\section{Fisher renormalisation in a compressible magnet at constant volume}

A magnet whose transition temperature depends on pressure changes its volume as it orders. If the volume is held fixed, the pressure changes instead, and the transition temperature that enters the singular free energy moves with the temperature. We derive the resulting change of the critical exponents, the Fisher renormalisation, from a scaling form of the free energy. We then obtain it in closed form for a model with two modes, the magnetisation and the strain.

\subsection{The general statement}

Let $T_0$ be the transition temperature at zero pressure, $V_0$ the volume at that point, and $e=(V-V_0)/V_0$ the strain. Free energies are taken per volume $V_0$. The Helmholtz free energy $f(T,e)$ and the Gibbs free energy $g(T,p)$ are related by $g=f+pe$, so that $e=\partial g/\partial p$. The strain is the density to be constrained, and the pressure $p$ is its conjugate field. We take $T_c(p)=T_0(1+\lambda p)$ with a constant $\lambda\neq0$ and distinguish two reduced temperatures,
\begin{equation}
\tau=\frac{T-T_0}{T_0},\qquad t=\frac{T-T_c(p)}{T_0}=\tau-\lambda p .
\label{eq:fr-t}
\end{equation}
Assume that in zero magnetic field
\begin{equation}
g=f_0(T)-\frac{p^2}{2K}+g_s(t),\qquad
g_s(t)=-\frac{A\,|t|^{2-\alpha}}{(1-\alpha)(2-\alpha)} .
\label{eq:fr-g}
\end{equation}
Here $f_0$ is smooth, $K>0$ is the background bulk modulus, and $0<\alpha<1$. The amplitude $A$ may differ on the two sides of the transition, and we require $A>0$ on the side considered. We write each heat capacity per volume as $-Tf_0''+(T/T_0^2)\,C$, so that at constant pressure
\begin{equation}
C_p=-g_s''(t)=A|t|^{-\alpha}.
\label{eq:fr-Cp}
\end{equation}
The other pure exponents are defined by $m\propto|t|^{\beta}$ for the magnetisation at $t<0$, $\chi_p\propto|t|^{-\gamma}$ for the susceptibility at constant pressure, and $\xi\propto|t|^{-\nu}$ for the correlation length.

Now hold the volume at $V_0$. From Eq.~\eqref{eq:fr-g} the strain is $e=-p/K-\lambda g_s'(t)$, so the constraint $e=0$ fixes the pressure at $p=-K\lambda g_s'(t)$. Equation~\eqref{eq:fr-t} becomes $\tau=t-K\lambda^2g_s'(t)$. Since $-g_s'$ has the sign of $t$, so has $\tau$, and
\begin{equation}
|\tau|=|t|+w\,|t|^{1-\alpha},\qquad w=\frac{K\lambda^2A}{1-\alpha}.
\label{eq:fr-constraint}
\end{equation}
The dimensionless coupling $w$ is positive for either sign of $\lambda$. The right side rises monotonically from zero, so each $\tau$ determines one $t$, and the transition lies at $\tau=0$. The two terms are equal at $|t|=w^{1/\alpha}$, which defines the crossover scale
\begin{equation}
\tau_\times=2w^{1/\alpha}.
\label{eq:fr-cross}
\end{equation}
Because $\alpha>0$, the second term dominates below this scale and the first above it:
\begin{equation}
|t|\simeq\left(\frac{|\tau|}{w}\right)^{1/(1-\alpha)}\quad(|\tau|\ll\tau_\times),
\qquad
|t|\simeq|\tau|\quad(|\tau|\gg\tau_\times).
\label{eq:fr-limits}
\end{equation}

For the heat capacity at constant volume, put $F(\tau)=f(T,0)-f_0(T)$. The entropy is the same whether it is computed from $f$ or from $g$, hence $F'(\tau)=g_s'(t)$. With $d\tau/dt=1+K\lambda^2C_p$, a second derivative gives
\begin{equation}
C_V=-F''(\tau)=\frac{C_p}{1+K\lambda^2C_p}.
\label{eq:fr-CV}
\end{equation}
As $C_p$ diverges, $C_V$ rises to the finite value $1/(K\lambda^2)$. Expansion in $1/C_p$ and use of Eq.~\eqref{eq:fr-limits} yield
\begin{equation}
K\lambda^2C_V\simeq1-\frac{1}{(1-\alpha)w}\left(\frac{|\tau|}{w}\right)^{\alpha/(1-\alpha)} .
\label{eq:fr-cusp}
\end{equation}
We define the renormalised exponent $\alpha_R$ by writing the temperature-dependent term here as $|\tau|^{-\alpha_R}$. Substituting Eq.~\eqref{eq:fr-limits} into the power laws for $m$, $\chi_p$ and $\xi$ gives the other three exponents with respect to $\tau$:
\begin{equation}
\alpha_R=-\frac{\alpha}{1-\alpha},\quad
\beta_R=\frac{\beta}{1-\alpha},\quad
\gamma_R=\frac{\gamma}{1-\alpha},\quad
\nu_R=\frac{\nu}{1-\alpha}.
\label{eq:fr-rule}
\end{equation}
If the pure exponents obey $\alpha+2\beta+\gamma=2$, the renormalised ones obey the same relation, because $-\alpha+(2-\alpha)=2(1-\alpha)$.

Between the two limits, the local slopes of $m$, $\chi_p$ and $\xi$ on a doubly logarithmic plot against $|\tau|$ are the pure slopes multiplied by
\begin{equation}
z=\frac{d\ln|t|}{d\ln|\tau|}
=\frac{1+w|t|^{-\alpha}}{1+(1-\alpha)w|t|^{-\alpha}}
=1+\frac{\alpha}{1-\alpha}\,K\lambda^2C_V .
\label{eq:fr-z}
\end{equation}

\subsection{A model with two modes}

Take a uniform dimensionless magnetisation $m$ and a uniform strain $e$, with the Landau free energy
\begin{equation}
\phi(m,e)=f_0(T)+a\left(\frac{\tau m^2}{2}+\frac{m^6}{6}-hm\right)
+\frac K2\left(e+\frac{a\lambda m^2}{2}\right)^2 .
\label{eq:fr-model}
\end{equation}
The constant $a>0$ is an energy density, $h$ is the magnetic field in reduced units, and $m$ is normalised so that the terms in $m^2$ and $m^6$ share the factor $a$. The last term states that the stress-free strain of the ordered magnet is $-a\lambda m^2/2$. Equilibrium is defined as the minimum of $\phi$ at fixed strain, or of $\phi+pe$ at fixed pressure, so the model is of mean-field type. Unless a field is mentioned we set $h=0$ and choose $m\geq0$.

At fixed pressure, minimisation over the strain gives $e=-p/K-a\lambda m^2/2$, and
\begin{equation}
\min_e\,(\phi+pe)=f_0-\frac{p^2}{2K}
+a\left(\frac{t\,m^2}{2}+\frac{m^6}{6}-hm\right),
\label{eq:fr-gibbs}
\end{equation}
with $t$ as in Eq.~\eqref{eq:fr-t}. There is no term in $m^4$: by construction, the transition at constant pressure is tricritical. The equation of state is $h=tm+m^5$. For $t<0$ the minimum lies at $m^4=|t|$, where $\partial h/\partial m=t+5m^4=4|t|$. Therefore
\begin{equation}
m=|t|^{1/4},\quad
g_s=-\frac a3|t|^{3/2},\quad
C_p=\frac{a}{4|t|^{1/2}},\quad
\chi_p=\frac{1}{4|t|}.
\label{eq:fr-pure}
\end{equation}
On its ordered side the model thus has the form of Eq.~\eqref{eq:fr-g}, with $\alpha=1/2$ and $A=a/4$, and its pure exponents include $\beta=1/4$ and $\gamma=1$. The coupling defined in Eq.~\eqref{eq:fr-constraint} is
\begin{equation}
w=\tfrac12\,aK\lambda^2 .
\label{eq:fr-w}
\end{equation}

\subsection{Solution at constant volume}

We now solve the constrained model directly, without using Eq.~\eqref{eq:fr-constraint}. Setting $e=0$ in Eq.~\eqref{eq:fr-model} turns the elastic energy into a quartic term,
\begin{equation}
\phi(m,0)=f_0+a\left(\frac{\tau m^2}{2}+\frac{w\,m^4}{4}+\frac{m^6}{6}-hm\right).
\label{eq:fr-clamped}
\end{equation}
For $\tau<0$ the minimum satisfies $m^4+wm^2=|\tau|$. This is a quadratic equation for $m^2$, with the positive root
\begin{equation}
m^2=\frac w2\,(s-1),\qquad s=\sqrt{1+\frac{4|\tau|}{w^2}} .
\label{eq:fr-m}
\end{equation}
The pressure that maintains the volume is $p=-\partial\phi/\partial e=-wm^2/\lambda$. It follows that $t=\tau+wm^2=-m^4$, or
\begin{equation}
|t|=\frac{w^2}{4}\,(s-1)^2 .
\label{eq:fr-tclosed}
\end{equation}
With $m^2=|t|^{1/2}$, the condition for the minimum reads $|\tau|=|t|+w|t|^{1/2}$, which is Eq.~\eqref{eq:fr-constraint} at $\alpha=1/2$. The crossover lies at $s=3$, where $|\tau|=2w^2$, in agreement with Eq.~\eqref{eq:fr-cross}.

Eliminating $\tau$ from Eq.~\eqref{eq:fr-clamped} gives the free energy,
\begin{equation}
F=-a\left(\frac{m^6}{3}+\frac{w\,m^4}{4}\right)=-\frac{aw^3}{48}\,(s-1)^2(2s+1).
\label{eq:fr-F}
\end{equation}
Since $\phi$ is stationary in $m$, its total derivative is $F'(\tau)=am^2/2$. Equation~\eqref{eq:fr-m} gives $dm^2/d|\tau|=1/(ws)$, and so
\begin{equation}
C_V=\frac{a}{2ws}=\frac{1}{K\lambda^2s},\qquad z=1+\frac1s .
\label{eq:fr-CVclosed}
\end{equation}
These expressions satisfy Eqs.~\eqref{eq:fr-CV} and \eqref{eq:fr-z} at every $\tau<0$.

To define a correlation length, let $m$ and $e$ vary along a coordinate $x$ and add $a\ell^2(dm/dx)^2/2$ to $\phi$, where $\ell$ is a fixed length. We assume that the elastic energy keeps its local form, with no shear rigidity, so the constraint requires just that the mean strain vanish. A weak field $h_q\cos qx$ with $q\neq0$ induces modulations $m_q\cos qx$ and $e_q\cos qx$, which leave the total volume unchanged. The second derivatives of $\phi$ in the ordered state are
\begin{equation}
\phi_{mm}=a\,(4m^4+2wm^2),\qquad \phi_{me}=Ka\lambda m,\qquad \phi_{ee}=K,
\label{eq:fr-hessian}
\end{equation}
and the linearised conditions for a minimum are
\begin{equation}
(\phi_{mm}+a\ell^2q^2)\,m_q+\phi_{me}\,e_q=a\,h_q,\qquad
\phi_{me}\,m_q+\phi_{ee}\,e_q=0 .
\label{eq:fr-linear}
\end{equation}
Elimination of $e_q$ subtracts $\phi_{me}^2/\phi_{ee}=2awm^2$ from $\phi_{mm}$, leaving
\begin{equation}
\frac{m_q}{h_q}=\frac{1}{4|t|+\ell^2q^2}=\frac{\chi_p}{1+q^2\xi^2},
\qquad \xi=\frac{\ell}{2|t|^{1/2}} .
\label{eq:fr-chiq}
\end{equation}
Thus $\nu=1/2$, and $\chi_p$ is the long-wavelength limit of the response even when the total volume is fixed. Along the path $e=0$, Eq.~\eqref{eq:fr-tclosed} gives
\begin{equation}
\chi_p=\frac{1}{w^2(s-1)^2},\qquad \xi=\frac{\ell}{w\,(s-1)} .
\label{eq:fr-chixi}
\end{equation}

\subsection{Comparison with the general statement}

For $|\tau|\gg w^2$ we have $s-1\simeq2|\tau|^{1/2}/w$, and the closed forms reduce to the pure laws with $t$ replaced by $\tau$. For $|\tau|\ll w^2$ we have $s-1\simeq2|\tau|/w^2$. The two limits and their exponents are as follows.

\begin{center}
\begin{tabular}{lllll}
\hline
Quantity & $|\tau|\gg w^2$ & Pure & $|\tau|\ll w^2$ & Renormalised\\
\hline
$C_V$ & $a/(4|\tau|^{1/2})$ & $\alpha=1/2$ & $(a/2w)(1-2|\tau|/w^2)$ & $\alpha_R=-1$\\
$m$ & $|\tau|^{1/4}$ & $\beta=1/4$ & $(|\tau|/w)^{1/2}$ & $\beta_R=1/2$\\
$\chi_p$ & $1/(4|\tau|)$ & $\gamma=1$ & $w^2/(4\tau^2)$ & $\gamma_R=2$\\
$\xi$ & $\ell/(2|\tau|^{1/2})$ & $\nu=1/2$ & $\ell w/(2|\tau|)$ & $\nu_R=1$\\
\hline
\end{tabular}
\end{center}

The last column is Eq.~\eqref{eq:fr-rule} with $1/(1-\alpha)=2$, and the amplitude of the linear term in $C_V$ agrees with Eq.~\eqref{eq:fr-cusp}.

On the disordered side the premise $A>0$ is not met. For $\tau>0$ the minimum of Eq.~\eqref{eq:fr-clamped} is at $m=0$, so $g_s=0$, $p=0$ and $t=\tau$. The susceptibility $1/\tau$ and the correlation length $\ell/\tau^{1/2}$ keep their pure exponents. On this side $C_V=0$, so $C_V$ jumps by $1/(K\lambda^2)$ at the transition, and $\alpha_R=-1$ describes the approach to the top of the jump from below.

The rule for $\gamma$ was derived for $\chi_p$. A uniform field applied at fixed volume also changes the pressure, and so defines a different susceptibility $\chi_V$. From $m=-a^{-1}\partial g/\partial h$ follows the Maxwell relation $\partial e/\partial h=a\lambda\,\partial m/\partial t$, while $\partial e/\partial p=-1/K-\lambda^2C_p$. Choosing the pressure change so that $e$ stays zero gives
\begin{equation}
\chi_V=\chi_p-\frac{aK\lambda^2\,(\partial m/\partial t)^2}{1+K\lambda^2C_p}.
\label{eq:fr-chiV}
\end{equation}
As $t\to0$ the second term varies as $|t|^{2\beta-2+\alpha}$, which is $|t|^{-\gamma}$ when $\alpha+2\beta+\gamma=2$. Hence $\chi_V$ also has the exponent $\gamma_R$, unless the leading amplitudes of the two terms cancel. In the two-mode model they do cancel, because Eq.~\eqref{eq:fr-pure} gives $a(\partial m/\partial t)^2=\chi_pC_p$. What remains is
\begin{equation}
\chi_V=\frac{\chi_p}{1+K\lambda^2C_p}=\frac{1}{w^2s\,(s-1)}\simeq\frac{1}{2|\tau|}
\qquad(|\tau|\ll w^2),
\label{eq:fr-chiVclosed}
\end{equation}
equal to $a/\phi_{mm}$ from Eq.~\eqref{eq:fr-hessian}. In the same constrained state of this model, the uniform response therefore diverges with exponent 1 and the long-wavelength response with exponent 2.

\subsection{Numerical example}

Consider a model magnet with the assumed parameters $T_0=250$~K, $K=20$~GPa, $a=100$~MPa, $dT_c/dp=50$~K/GPa and $\ell=0.5$~nm. Then $\lambda=0.20$~GPa$^{-1}$, and Eq.~\eqref{eq:fr-w} gives $w=0.040$. The crossover scale is $\tau_\times=0.0032$, which corresponds to $0.80$~K below $T_0$. At that temperature $m=0.20$, and the sample is under tension, with $p=-w^2/\lambda=-8.0$~MPa. The tension lowers $T_c(p)$ by $0.40$~K, half of the distance from $T_0$ to $T$. The jump of the heat capacity per volume at $T_0$ is $1/(T_0K\lambda^2)=5.0$~J\,cm$^{-3}$\,K$^{-1}$.

The following values come from Eqs.~\eqref{eq:fr-m}, \eqref{eq:fr-tclosed}, \eqref{eq:fr-CVclosed} and \eqref{eq:fr-chixi}. The third column is the asymptote of Eq.~\eqref{eq:fr-limits} for small $|\tau|$, and the last is the local exponent $\beta_{\mathrm{eff}}=d\ln m/d\ln|\tau|=z/4$.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$\log_{10}|\tau|$ & $\log_{10}|t|$ & $\log_{10}(\tau^2/w^2)$ & $m$ & $\xi$ (nm) & $K\lambda^2C_V$ & $\beta_{\mathrm{eff}}$\\
\hline
$-5$ & $-7.21$ & $-7.20$ & $0.0158$ & $1010$ & $0.988$ & $0.497$\\
$-4$ & $-5.25$ & $-5.20$ & $0.0486$ & $106$ & $0.894$ & $0.474$\\
$-3$ & $-3.52$ & $-3.20$ & $0.132$ & $14.4$ & $0.535$ & $0.384$\\
$-2$ & $-2.17$ & $-1.20$ & $0.286$ & $3.05$ & $0.196$ & $0.299$\\
$-1$ & $-1.05$ & $0.80$ & $0.545$ & $0.842$ & $0.063$ & $0.266$\\
\hline
\end{tabular}
\end{center}

The local exponent falls from near $1/2$ in the first row towards $1/4$ in the last. To measure the width of this crossover, require $z$ to lie within $\delta=0.1$ of one of its limits. By Eq.~\eqref{eq:fr-CVclosed}, $z>2-\delta$ holds for $s<1/(1-\delta)$, that is, for $T_0-T<0.023$~K. Likewise $z<1+\delta$ holds for $s>1/\delta$, that is, for $T_0-T>9.9$~K. The interval between these bounds spans $2.6$ decades of $|\tau|$. This width is independent of $w$, because $s$ depends on $\tau$ through the ratio $|\tau|/w^2$. The position of the interval scales as $w^{1/\alpha}=w^2\propto\lambda^4$: halving $dT_c/dp$ at fixed $a$, $K$ and $T_0$ divides $\tau_\times$ by 16 and moves the crossover to $0.050$~K below $T_0$.

How close to $T_0$ must one measure to see the renormalised exponent? The figure shows $\beta_{\mathrm{eff}}$ against $T_0-T$ for $dT_c/dp=50$ and $25$~K/GPa at the same $a$, $K$ and $T_0$: both curves fall from $\beta_R=1/2$ towards $\beta=1/4$ and pass the crossover, where $s=3$ and $\beta_{\mathrm{eff}}=1/3$, at $0.80$ and $0.050$~K respectively. The exponent comes near $1/2$ only about two decades closer to $T_0$ than this, and the weaker coupling shifts the whole curve towards $T_0$ without changing its shape.

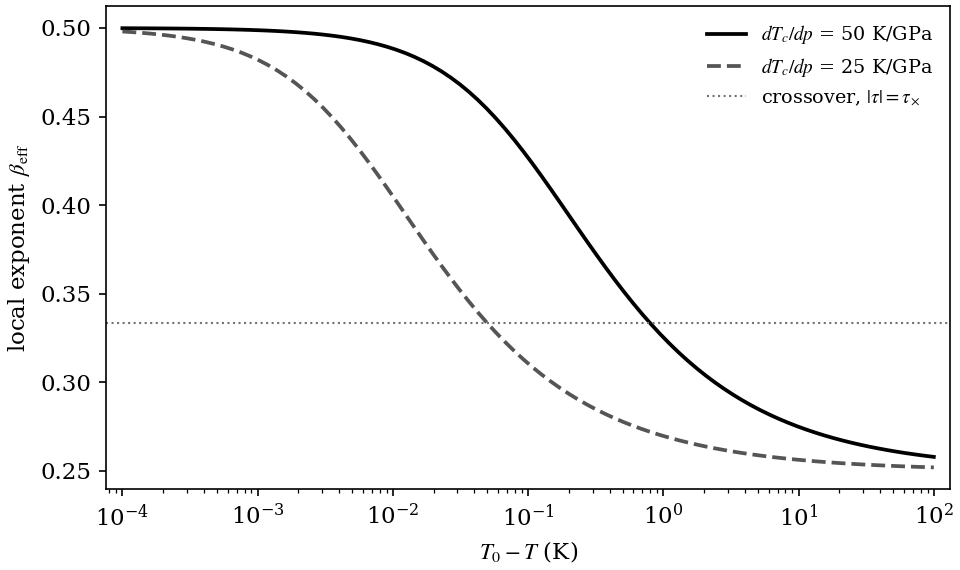

